How the edge of an arsenic diffusion front responds to a change of conditions

The question

An undoped half-space x > 0 has its surface held at the concentration Cs from time t = 0. The dopant obeys ∂C/∂t = ∂/∂x(D ∂C/∂x), with D = Ds (C/Cs)^m and m > 0, a law I take to hold down to C = 0. For extrinsic arsenic in silicon I assume m = 1, so that D = κC and Ds = κCs, with κ ∝ exp(−E/(kB T)), where kB is Boltzmann's constant.

My base run has T = 1300 K, t = 1800 s and Cs = 2.0 × 10²⁰ cm⁻³, with assumed values Ds = 2.0 × 10⁻¹⁴ cm²/s and E = 3.5 eV. All results belong to this model.

I follow the front depth xf and the edge width w, the distance from the front back to the point where C equals a fixed marker level C* = 4.0 × 10¹⁹ cm⁻³. How do they respond if I

(a) double t,
(b) raise T by ΔT = 25 K,
(c) double Cs,
(d) double Cs and halve t,
(e) change m to 2 at fixed Ds?

The edge law

I put u = C/Cs, L = √(Ds t) and η = x/L. The problem is unchanged when x is scaled by λ and t by λ², so I seek a continuous, non-increasing u(η) with u(0) = 1, a finite dose and vanishing flux at depth. It obeys

(u^m u′)′ = −ηu′/2.   (1)

Integrating from η to infinity and dividing by u, where u > 0, I get

−(u^m)′/m = η/2 + S/(2u),   (2)

where S is the integral of u from η to infinity. The right side is at least η/2, so u^m ≤ 1 − mη²/4, and the profile ends at a finite ηf that depends on m alone. Since u does not increase, S ≤ u(ηf − η), and the right side of (2) lies between η/2 and ηf/2. Integrating back from the front gives

m(ηf² − η²)/4 ≤ u^m ≤ mηf(ηf − η)/2.   (3)

The ratio of these bounds tends to 1 at the front. With xf = ηf L, I therefore have, for xf − x ≪ xf,

(C/Cs)^m ≈ m xf (xf − x)/(2 Ds t).   (4)

Setting C = C* in (4) gives, for w ≪ xf,

w ≈ [2L/(mηf)] (C*/Cs)^m.   (5)

Predictions

For m = 1 the edge is a straight ramp, with xf ∝ √(κCs t) and w ∝ √(κt/Cs). By (4) its slope is Cs xf/(2 Ds t), which is the front speed dxf/dt = xf/(2t) divided by κ.

(a) The front slows as it advances, so the ramp flattens. Both xf and w should grow by √2.

(b) Heating multiplies κ by f = exp[(E/kB)(1/T − 1/(T + ΔT))] = 1.80. The front speed grows as √f while κ grows as f, so the ramp flattens again. Both lengths should grow by √f = 1.34.

(c) Doubling Cs doubles Ds and speeds up the front at unchanged κ. The front gets deeper and also steeper: xf should grow by √2 and w shrink by √2.

(d) The product Ds t is unchanged, so xf stays put. The front arrives at twice the speed, so w should halve.

(e) At η = 0, (3) gives 2/m ≤ ηf² ≤ 4/m. Thus ηf lies between √2 and 2 for m = 1, and between 1 and √2 for m = 2, and the depth is multiplied by a factor r between 1/2 and 1. The ramp becomes a square-root edge with a vertical tangent. By (5), w is multiplied by (C*/Cs)/(2r), between 0.10 and 0.20.

Calculation

To find ηf I write z = 1 − η/ηf and u^m = mηf² g(z)/2. With primes now meaning d/dz, (1) becomes

m g g″ + (g′)² − (1 − z)g′ = 0,

and (4) requires g ≈ z at small z. Matching powers through z⁴ in g, where I cut the series, gives

g = z − z²/[2(m + 1)] + m z³/[6(2m + 1)(m + 1)²] + m(m + 3)z⁴/[24(3m + 1)(2m + 1)(m + 1)³].

The surface condition fixes ηf = √(2/(m g(1))), which is 1.616 for m = 1 and 1.090 for m = 2. To check the cut I multiply (1) by η and integrate over the profile, obtaining ∫ηu dη = 1/(m + 1). The polynomial gives 0.5001 against 1/2, and 0.3333 against 1/3.

For each run I solve g(z*) = g(1)(C*/Cs)^m and take w = z* xf. The base run has xf = 97.0 nm and w = 15.5 nm. The changed runs follow, with factors relative to the base run in brackets.

(a) xf = 137 nm (×1.41), w = 21.9 nm (×1.41)
(b) xf = 130 nm (×1.34), w = 20.8 nm (×1.34)
(c) xf = 137 nm (×1.41), w = 10.7 nm (×0.693)
(d) xf = 97.0 nm (×1), w = 7.57 nm (×0.490)
(e) xf = 65.4 nm (×0.675), w = 2.21 nm (×0.143)

Runs (a) and (b) reproduce my factors, and (e) falls within both predicted ranges. In (c) and (d) the depths agree, but the widths are 2.0% below my predictions. The z² term explains this: for m = 1 it makes w exceed (5) by a fraction of about z*/4. The excess is 4.1% in the base run and falls to 2.0% when Cs is doubled.

The relative width w/xf = z* depends on m and C*/Cs alone. Trading time against temperature therefore cannot sharpen the edge at a given depth. Raising Cs while shortening the run can, as (d) shows.

This sharpening at a given depth appears in the profiles (C/Cs)^m = g(z)/g(1), which I plot for the base run and the four changed runs at T = 1300 K, with w the distance from each crossing of C* to the front. Run (d) ends at the same depth as the base run, 97.0 nm, and (c) at the same depth as (a), 137 nm, but in each pair the run with doubled Cs has an edge about half as wide. Run (e), with m = 2, ends at 65.4 nm in a square-root edge instead of a ramp.

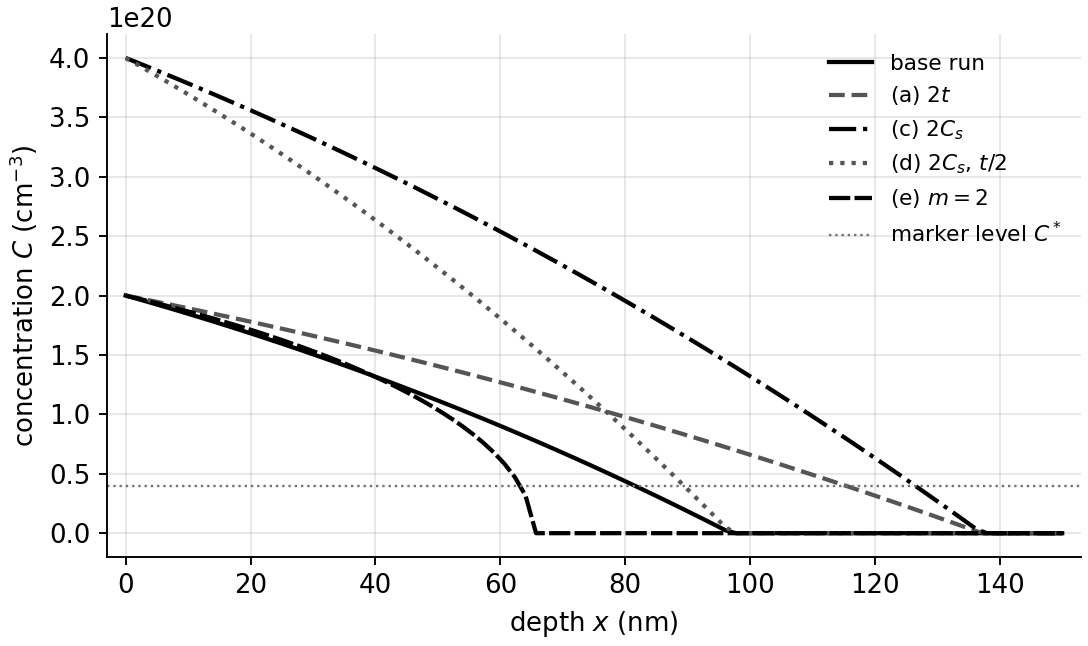

